# Exponential screening of stress beside a row of vias

## Model and statement

Infinitely long circular vias of radius $a$ run along $z$ through an unbounded host. Their centres lie at $x=np$, $y=0$ for all integers $n$, with pitch $p>2a$. Vias and host are bonded, linearly elastic and isotropic, and share Young's modulus $E$ and Poisson's ratio $\nu$. A uniform temperature change $\Delta T$ from a stress-free state gives the vias the isotropic misfit strain $\varepsilon=(\alpha_v-\alpha_h)\Delta T$, where $\alpha_v$ and $\alpha_h$ are the constant expansion coefficients of via and host.

Displacements are measured from the freely expanded host. The deep stress is defined by plane strain with no free surface and no remote load. Tension is positive. Put

$$S=\frac{E\varepsilon}{2(1-\nu)},\qquad \kappa=\frac{\pi a}{p},\qquad w=\xi+i\eta=\frac{\pi(x+iy)}{p}.$$

**Result.** In the host $\sigma_{yy}=-\sigma_{xx}$, $\sigma_{zz}=0$ and

$$\Omega\equiv\sigma_{xx}-i\sigma_{xy}=-\frac{S\kappa^2}{\sin^2 w}.\tag{1}$$

The in-plane principal stresses are $\pm\tau$, with

$$\tau=|\Omega|=\frac{|S|\kappa^2}{\sin^2\xi+\sinh^2\eta}.\tag{2}$$

Far from the row $\tau\simeq4|S|\kappa^2e^{-2\pi|y|/p}$, whereas one via gives $|S|a^2/r^2$ at distance $r$. Since $\tau$ is even in $y$, we take $y\ge0$. The regimes are as follows.

- **Distance.** On $x=0$ the stress falls to half that of one via at 0.475 times the pitch, provided this distance exceeds $a$.
- **Pitch.** The peak host stress rises from $|S|$ in a dilute row to $\pi^2|S|/4$ at contact.
- **Load.** In a dilute row, the distance at which $\tau$ falls to a set level grows as $|\Delta T|^{1/2}$ at small load and logarithmically at large load.
- **Length.** Beside the middle of a row of $N\gg1$ vias, the exponential gives way to a plateau at $y\simeq(p/2\pi)\ln(\pi^2N)$.

## Proof

Let $\chi$ be 1 in the vias and 0 outside. With $\mu=E/[2(1+\nu)]$ and $\lambda=2\mu\nu/(1-2\nu)$, Hooke's law for the displacement $\mathbf u$ reads

$$\sigma_{ij}=\lambda\delta_{ij}(\nabla\cdot\mathbf u-3\varepsilon\chi)+\mu(\partial_iu_j+\partial_ju_i-2\varepsilon\chi\delta_{ij}).$$

Set $\mathbf u=\nabla\psi/(2\mu)$, where $\psi(x,y)$ obeys $\nabla^2\psi=2S\chi$. Because $(\lambda+2\mu)S/\mu=(3\lambda+2\mu)\varepsilon$, the stress becomes

$$\sigma_{ij}=\partial_i\partial_j\psi-\delta_{ij}\nabla^2\psi,$$

whose divergence vanishes, as equilibrium requires.

For one via, $\psi=Sr^2/2$ inside and $\psi=Sa^2[\ln(r/a)+\tfrac12]$ outside. The displacement and the radial stress, equal to $-S$, are continuous at $r=a$. Outside, $\psi$ is harmonic, so $\sigma_{yy}=-\sigma_{xx}$ and $\sigma_{zz}=0$, and differentiation gives

$$\Omega_1=-\frac{Sa^2}{(x+iy)^2}.\tag{3}$$

The elastic constants are uniform, so the fields of the vias add. The partial-fraction expansion $\sum_n(w-n\pi)^{-2}=1/\sin^2w$ then gives (1), and $|\sin w|^2=\sin^2\xi+\sinh^2\eta$ gives (2).

## Dimensional analysis

The ratio $\tau/E$ can depend on five pure numbers: $\varepsilon$, $\nu$, $\kappa$, $\xi$ and $\eta$. The equation for $\psi$ combines $E$, $\varepsilon$ and $\nu$ into the single stress $S$. By (3), the radius enters the host field through the factor $a^2$. Hence $\tau/(|S|\kappa^2)$ is a function of $\xi$ and $\eta$ alone. The load and the ratio $a/p$ set the amplitude, and the pitch sets the decay length $p/2\pi$. Scaling all lengths together leaves the stress unchanged.

## Small and large distance

For $\kappa\le|w|\ll1$, the Laurent series of (1) is

$$\Omega=-S\kappa^2\left(\frac1{w^2}+\frac13+\frac{w^2}{15}+\dots\right).$$

The first term is the field (3). The leading effect of the other vias is a uniform stress $\sigma_{xx}=-\sigma_{yy}=-S\kappa^2/3$.

For $y>a$, put $t=e^{2iw}$, so that $|t|<1$ and $1/\sin^2w=-4t/(1-t)^2$. Expansion in $t$ gives

$$\Omega=4S\kappa^2\sum_{m=1}^\infty m\,e^{2im\xi}e^{-2m\eta},$$

$$\tau=4|S|\kappa^2e^{-2\eta}\left[1+2e^{-2\eta}\cos2\xi+O(e^{-4\eta})\right].$$

The series has no constant term. Indeed, the integral of $\Omega$ over one period equals that of (3) along the whole line, and $\int_{-\infty}^{\infty}(x+iy)^{-2}dx=0$. The slowest surviving harmonic has wavelength $p$, which fixes the decay length.

On a line of constant $y>a$, (2) is largest at $x=0$. There

$$\tau(0,y)=\frac{|S|a^2}{y^2}F(\eta),\qquad F(\eta)=\left(\frac{\eta}{\sinh\eta}\right)^2.\tag{4}$$

The screening factor $F$ falls monotonically, from $1-\eta^2/3$ at small $\eta$ to $4\eta^2e^{-2\eta}$ at large $\eta$. Define the crossover $y_{1/2}$ by $F=1/2$; it lies in the host if $y_{1/2}>a$. The root is $\eta$ = 1.49, so $y_{1/2}/p$ = 0.475.

## Dilute and touching vias

The host stress peaks at the rim points facing the neighbours, $(\pm a,0)$. To show this, take $|\xi|\le\pi/2$ and $\xi^2+\eta^2\ge\kappa^2$. If $|\xi|\ge\kappa$, the denominator of (2) is at least $\sin^2\kappa$. If $|\xi|<\kappa$, the same bound follows from

$$\sin^2\kappa-\sin^2\xi\le\kappa^2-\xi^2\le\eta^2\le\sinh^2\eta,$$

where the first step uses the growth of $\xi^2-\sin^2\xi$ with $|\xi|$. Therefore $\tau_{\max}=|S|(\kappa/\sin\kappa)^2$. With the gap $g=p-2a$, for which $\kappa=(\pi/2)(1-g/p)$, the limits are

$$\frac{\tau_{\max}}{|S|}\simeq1+\frac{\kappa^2}{3}\quad(\kappa\ll1),\qquad \frac{\tau_{\max}}{|S|}\simeq\frac{\pi^2}{4}\left(1-\frac{2g}{p}\right)\quad(g\ll p).$$

Reducing the pitch at fixed radius thus raises the peak stress, which stays finite at contact. By (4), it also lowers the largest stress on every line $y>a$.

## Small and large load

Let $\sigma_c$ be a tolerated value of $\tau$. One via exceeds it within the radius $r_c=a\sqrt{|S|/\sigma_c}$. With $q=\pi r_c/p$, the contour $\tau=\sigma_c$ of the row is

$$\sin^2\xi+\sinh^2\eta=q^2.$$

For $q\ge\sinh\kappa$, its highest point lies in the host and defines the keep-out distance

$$y_c=\frac p\pi\operatorname{arsinh}q.\tag{5}$$

The expansions of the inverse hyperbolic sine give

$$y_c\simeq r_c\left(1-\frac{q^2}{6}\right)\quad(q\ll1),\qquad y_c\simeq\frac p\pi\left(\ln2q+\frac1{4q^2}\right)\quad(q\gg1).$$

Since $q\propto|\Delta T|^{1/2}$, these are the square-root and logarithmic regimes. In the second, doubling the load adds $(p/2\pi)\ln2$ to $y_c$. The crossover is $q=1$, where the stress midway between vias, $|S|\kappa^2$, equals $\sigma_c$. If $\sinh\kappa<1$, the separate closed contours join there, and for $q>1$ they form two continuous lines bounding a strip.

## Finite length

Keep an odd number $N\gg1$ of vias centred on the origin, and put $L=Np/2$. On $x=0$, a pair at $\pm s$ contributes $\sigma_{xx}=-Sa^2f(s)$ and no shear, where

$$f(s)=\frac{2(s^2-y^2)}{(s^2+y^2)^2}.$$

By the midpoint Euler–Maclaurin formula, the sum of $f$ over the absent pairs is $p^{-1}\int_L^\infty f\,ds+pf'(L)/24+\dots$, and the integral equals $2L/(L^2+y^2)$. Subtracting these pairs from (1) leaves

$$\frac{\sigma_{xx}(0,y)}{S}\simeq\frac{\kappa^2}{\sinh^2\eta}+\frac{Na^2}{L^2+y^2}\left[1-\frac{p^2(L^2-3y^2)}{12(L^2+y^2)^2}\right].\tag{6}$$

For $y\ll L$ the second term is a plateau $4a^2/(Np^2)$, with relative correction $-y^2/L^2-1/(3N^2)$. The plateau equals $4\kappa^2e^{-2\eta}$ at

$$y_N=\frac{p}{2\pi}\ln(\pi^2N),$$

so the range of exponential decay widens logarithmically with $N$. The second term overtakes the field of a single via at $y\simeq L/\sqrt{N-1}$. For $y\gg L$, (6) becomes

$$\sigma_{xx}\simeq\frac{NSa^2}{y^2}\left[1-\frac{(N^2-1)p^2}{4y^2}\right],$$

which to leading order is the field of one via of $N$-fold area.

## A guard row of copper vias

Take vias of diameter 10 µm at a pitch of 30 µm, heated by 100 K. For copper, $\alpha_v$ = 16.5 ppm/K (compiled value at 293 K, Kaye and Laby). The host is a model of silicon with an assumed $\alpha_h$ = 3 ppm/K. The common constants $E$ = 130 GPa and $\nu$ = 0.3 are also assumed, so the stresses below are the model's.

These inputs give $\varepsilon$ = 0.00135, $S$ = 125 MPa and $\kappa$ = 0.524. The peak host stress is 137.5 MPa, against 136.8 MPa from the dilute expansion. Midway between vias $\tau$ is 34.4 MPa. The decay length is 4.77 µm, and $y_{1/2}$ = 14.2 µm.

The table lists $\tau(0,y)$ in MPa. Its last column is the direct sum of (3) over $N$ = 21 vias.

| $y$ (µm) | One via | Infinite row | Leading exponential | Finite row |
|---|---|---|---|---|
| 10 | 31.3 | 22.0 | 16.9 | 22.7 |
| 15 | 13.9 | 6.49 | 5.94 | 7.15 |
| 30 | 3.48 | 0.258 | 0.257 | 0.915 |
| 60 | 0.871 | 4.79 × 10⁻⁴ | 4.79 × 10⁻⁴ | 0.640 |

For a tolerance $\sigma_c$ = 5 MPa, one via needs $r_c$ = 25.0 µm. The infinite row has $q$ = 2.62, and (5) gives $y_c$ = 16.15 µm, against 16.17 µm from the large-$q$ expansion. At this tolerance the contours join at $|\Delta T|$ = 14.5 K.

For the finite row, the plateau of 0.663 MPa takes over from the exponential at $y_N$ = 25.5 µm. Beyond about 70.4 µm on $x=0$, this row produces more stress than a single via.

The stress $\tau(0,y)$ is plotted on a logarithmic scale from the via rim outward for the four cases of the table, with $a$ = 5 µm, $p$ = 30 µm and $S$ = 125 MPa. The infinite row starts close to the single via and then joins the straight line of the leading exponential. The row of 21 vias follows this decay until, near $y_N$, it levels off at its plateau, which the single-via curve crosses at about 70 µm.

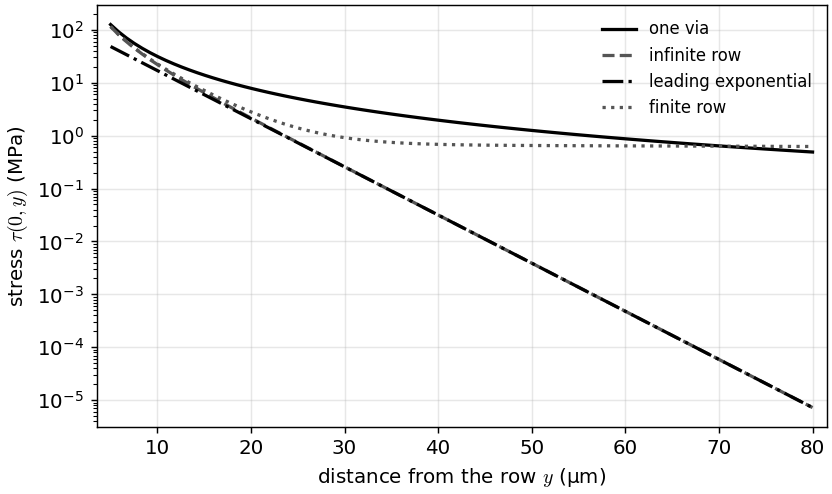

